\section*{Grating light valve: limits and scaling of the diffraction efficiency}

\subsection*{1. Model and efficiencies}

Premises: parallel ribbons of width $w$ and pitch $p$; alternate ribbons lowered by $d$; normal incidence; unit reflectivity; no light returned from the gaps $g=p-w$; uniform illumination of infinitely many periods $2p$; scalar, thin-phase diffraction with $\lambda\ll p$ and $\lambda d\ll p^2$.

Conventions: $\eta_m$ is the power in order $m$ divided by the incident power; $P_1=\eta_1+\eta_{-1}$; $s=w/p$ is the fill.

Light from a lowered ribbon travels $2d$ further, so its phase shift is $2\beta$ with
\begin{equation}
\beta=\frac{2\pi d}{\lambda}.
\end{equation}
The reflected amplitude $r(x)$ is $1$ on a raised ribbon centred at $x=0$, $e^{2i\beta}$ on a lowered one centred at $x=p$, and $0$ in the gaps. Its Fourier coefficients are
\begin{equation}
c_m=\frac{1}{2p}\int_{-p/2}^{3p/2} r(x)\,e^{-i\pi mx/p}\,dx
=\frac{\sin(\pi ms/2)}{\pi m}\left[1+(-1)^m e^{2i\beta}\right],
\end{equation}
with $c_0=s(1+e^{2i\beta})/2$ as the limit $m\to0$. Since $\eta_m=|c_m|^2$,
\begin{equation}
\eta_0=s^2\cos^2\beta,\qquad
P_1=\frac{8}{\pi^2}\sin^2\!\frac{\pi s}{2}\,\sin^2\beta .
\end{equation}
Without gaps, $s=1$:
\begin{equation}
\eta_0=\cos^2\frac{2\pi d}{\lambda},\qquad
\eta_{\pm1}=\frac{4}{\pi^2}\sin^2\frac{2\pi d}{\lambda},\qquad
P_1\le\frac{8}{\pi^2}.
\end{equation}
The ceiling is 0.8106, reached at $d=\lambda/4$. The remaining light at that depth is in the odd orders $|m|\ge3$, because $\sum_{m\,\mathrm{odd}>0}8/(\pi^2m^2)=1$.

\subsection*{2. Dimensional analysis}

The four lengths $d,\lambda,p,g$ form three ratios:
\begin{equation}
\eta_m=F_m\!\left(\frac d\lambda,\frac p\lambda,\frac gp\right).
\end{equation}
The scalar premise removes $p/\lambda$ from the efficiencies; it remains in the angles. At $g=0$ one ratio, $d/\lambda$, is left. Doubling both $d$ and $\lambda$ then changes no efficiency.

\subsection*{3. Step depth, no gaps}

\textbf{Shallow, $d\ll\lambda$.} Expanding the sine,
\begin{equation}
P_1=32\,\frac{d^2}{\lambda^2}\left[1-\frac{4\pi^2}{3}\frac{d^2}{\lambda^2}+\dots\right].
\end{equation}
The leading law meets the ceiling $8/\pi^2$ at $d=\lambda/(2\pi)$.

\textbf{Near a quarter wave, $d=\lambda/4+\delta$.} With $a=2\pi\delta/\lambda$,
\begin{equation}
\eta_0=a^2\left(1-\frac{a^2}{3}+\dots\right),\qquad
P_1=\frac{8}{\pi^2}(1-a^2+\dots).
\end{equation}
A depth error enters both orders quadratically.

\textbf{Equal powers.} $\eta_0=P_1$ first occurs at
\begin{equation}
d_\times=\frac{\lambda}{2\pi}\arctan\frac{\pi}{2\sqrt2}.
\end{equation}

\textbf{Deep, $d\gg\lambda$.} For one wavelength the efficiencies repeat with period $\lambda/2$ in $d$. Let the source have a Gaussian distribution of wavenumber with mean $k_0=2\pi/\lambda$ and standard deviation $\sigma k_0$, $\sigma\ll1$. Averaging $\cos^2(kd)$ gives
\begin{equation}
\langle\eta_0\rangle=\tfrac12\left[1+\cos(2\beta)\,e^{-2\sigma^2\beta^2}\right],\qquad
\langle P_1\rangle=\frac{4}{\pi^2}\left[1-\cos(2\beta)\,e^{-2\sigma^2\beta^2}\right].
\end{equation}
The deep limits are $1/2$ and $4/\pi^2$; the exponential term is the correction. The exponent reaches one at
\begin{equation}
d_\sigma=\frac{\lambda}{2\sqrt2\,\pi\sigma}.
\end{equation}
In the opposite regime, at $d=\lambda/4$, the bandwidth leaves $\langle\eta_0\rangle\simeq\pi^2\sigma^2/4$. A depth error gives the same leading leakage when $|\delta|=\sigma\lambda/4$.

\subsection*{4. Gap fraction}

Put $\gamma=g/p=1-s$.

\textbf{Narrow gaps, $\gamma\ll1$.} The peak values over $d$ are
\begin{equation}
\hat P_1=\frac{8}{\pi^2}\left(1-\frac{\pi^2\gamma^2}{4}+\dots\right),\qquad
\hat\eta_0=1-2\gamma+\gamma^2 .
\end{equation}
The first orders lose power quadratically, the zero order linearly: the first-order integral weights $r$ by $\cos(\pi x/p)$, which vanishes at the gap centres.

\textbf{Narrow ribbons, $s\ll1$.}
\begin{equation}
\hat P_1=2s^2\left(1-\frac{\pi^2s^2}{12}+\dots\right),\qquad \hat\eta_0=s^2 .
\end{equation}

\textbf{Crossover.} The peaks are equal when $\sin y/y=1/\sqrt2$ with $y=\pi s/2$. The root is $s_\times=$ 0.886, a gap fraction of 0.114.

The gap fraction $\gamma$ runs from 0 to 1 in the plot of the two peak efficiencies, with the step held at $d=\lambda/4$ for $\hat P_1$ and at $d=0$ for $\hat\eta_0$. The first-order curve starts flat while the zero-order curve falls at once, so the zero order, stronger without gaps, is the weaker one beyond the marked crossover.

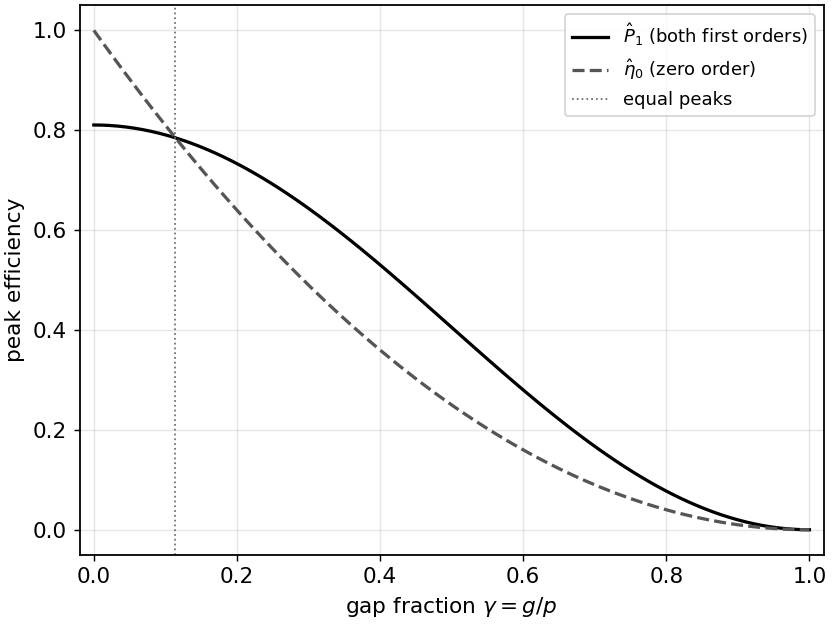

\subsection*{5. Pitch}

The first-order angle obeys $\sin\theta_1=u$, $u=\lambda/(2p)$.
\begin{equation}
\theta_1=u\left(1+\frac{u^2}{6}+\dots\right)\quad(u\ll1),
\end{equation}
\begin{equation}
\theta_1=\frac\pi2-\sqrt{2\epsilon}\left(1+\frac{\epsilon}{12}+\dots\right)\quad(u=1-\epsilon,\ 0<\epsilon\ll1).
\end{equation}
At $p=\lambda/2$ the first orders graze the surface; for smaller $p$ they do not propagate. This kinematic limit lies outside the scalar premise $\lambda\ll p$, so no efficiency is assigned there.

\subsection*{6. Electrostatic drive}

Model: each lowered ribbon is a rigid plate of area $A$ on a linear spring $K$, at rest a distance $h$ above its electrode, in vacuum, without fringe fields. With $\xi=d/h$, static balance reads
\begin{equation}
Kd=\frac{\varepsilon_0AV^2}{2(h-d)^2}
\quad\Longrightarrow\quad
\xi(1-\xi)^2=v,\qquad v=\frac{\varepsilon_0AV^2}{2Kh^3}.
\end{equation}

\textbf{Weak drive.} $\xi=v+2v^2+\dots$, so at fixed $h/\lambda$
\begin{equation}
P_1=32\,\frac{h^2}{\lambda^2}\,v^2(1+4v+\dots)\propto V^4
\end{equation}
to leading order.

\textbf{Near pull-in.} The left side of the balance peaks at $\xi=1/3$, $v=4/27$. Writing $\Delta=4/27-v$, the stable branch is
\begin{equation}
\xi=\tfrac13-\sqrt\Delta+\tfrac12\Delta+\dots
\end{equation}

\textbf{Crossover in $h$.} A stable quarter-wave step needs $\lambda/4<h/3$, hence
\begin{equation}
h>\tfrac34\lambda,\qquad
V_{\lambda/4}=\left(h-\frac\lambda4\right)\sqrt{\frac{K\lambda}{2\varepsilon_0A}} .
\end{equation}
For $h\gg\lambda$ this voltage grows as $h$, with relative correction $-\lambda/(4h)$. For $h\ll\lambda$ pull-in bounds the efficiency:
\begin{equation}
P_1<\frac{32}{9}\frac{h^2}{\lambda^2}\left[1-\frac{4\pi^2}{27}\frac{h^2}{\lambda^2}+\dots\right].
\end{equation}

\subsection*{7. Computer-to-plate head at 830 nm}

Let the head collect both first orders. Assumed model parameters: pitch 4000 nm, gap 400 nm, rest distance 1000 nm, relative bandwidth $\sigma=$ 0.002, and residual step $\delta=$ 10 nm in the off state.

\begin{center}
\begin{tabular}{lll}
Crossover & Condition & Value (nm)\\ \hline
$\eta_0=P_1$, no gaps & $d=d_\times$ & 111\\
shallow law meets ceiling & $d=\lambda/(2\pi)$ & 132\\
first maximum of $P_1$ & $d=\lambda/4$ & 208\\
equal peaks with gaps & $g=(1-s_\times)p$ & 456\\
first-order cut-off & $p=\lambda/2$ & 415\\
quarter wave at pull-in & $h=3\lambda/4$ & 622\\
depth error matches bandwidth & $|\delta|=\sigma\lambda/4$ & 0.415
\end{tabular}
\end{center}

\begin{itemize}
\item \textbf{Efficiency.} The assumed gap lowers the peak $P_1$ from 0.811 to 0.791, and the peak $\eta_0$ from 1 to 0.810.
\item \textbf{Angle.} $\theta_1=$ 0.104 rad.
\item \textbf{Contrast.} The on/off ratio of $P_1$, with the on state at $d=\lambda/4$, is
\begin{equation}
C=\frac{1}{\sin^2(2\pi\delta/\lambda)}=\left(\frac{\lambda}{2\pi\delta}\right)^2+\frac13+\dots
\end{equation}
For one wavelength it is 175. Halving a small $\delta$ multiplies its leading term by four.
\item \textbf{Bandwidth.} At $d=\lambda/4$ without gaps, $\langle\eta_0\rangle=$ 9.87 × 10⁻⁶. The deep-step scale is $d_\sigma=$ 0.0467 mm. Its thin-phase premise requires $p\gg\sqrt{\lambda d_\sigma}=$ 6230 nm, which the assumed pitch does not meet; the deep limit belongs to a coarser grating.
\item \textbf{Drive.} The quarter-wave step takes 0.938 of the pull-in voltage, at $\xi=$ 0.207.
\end{itemize}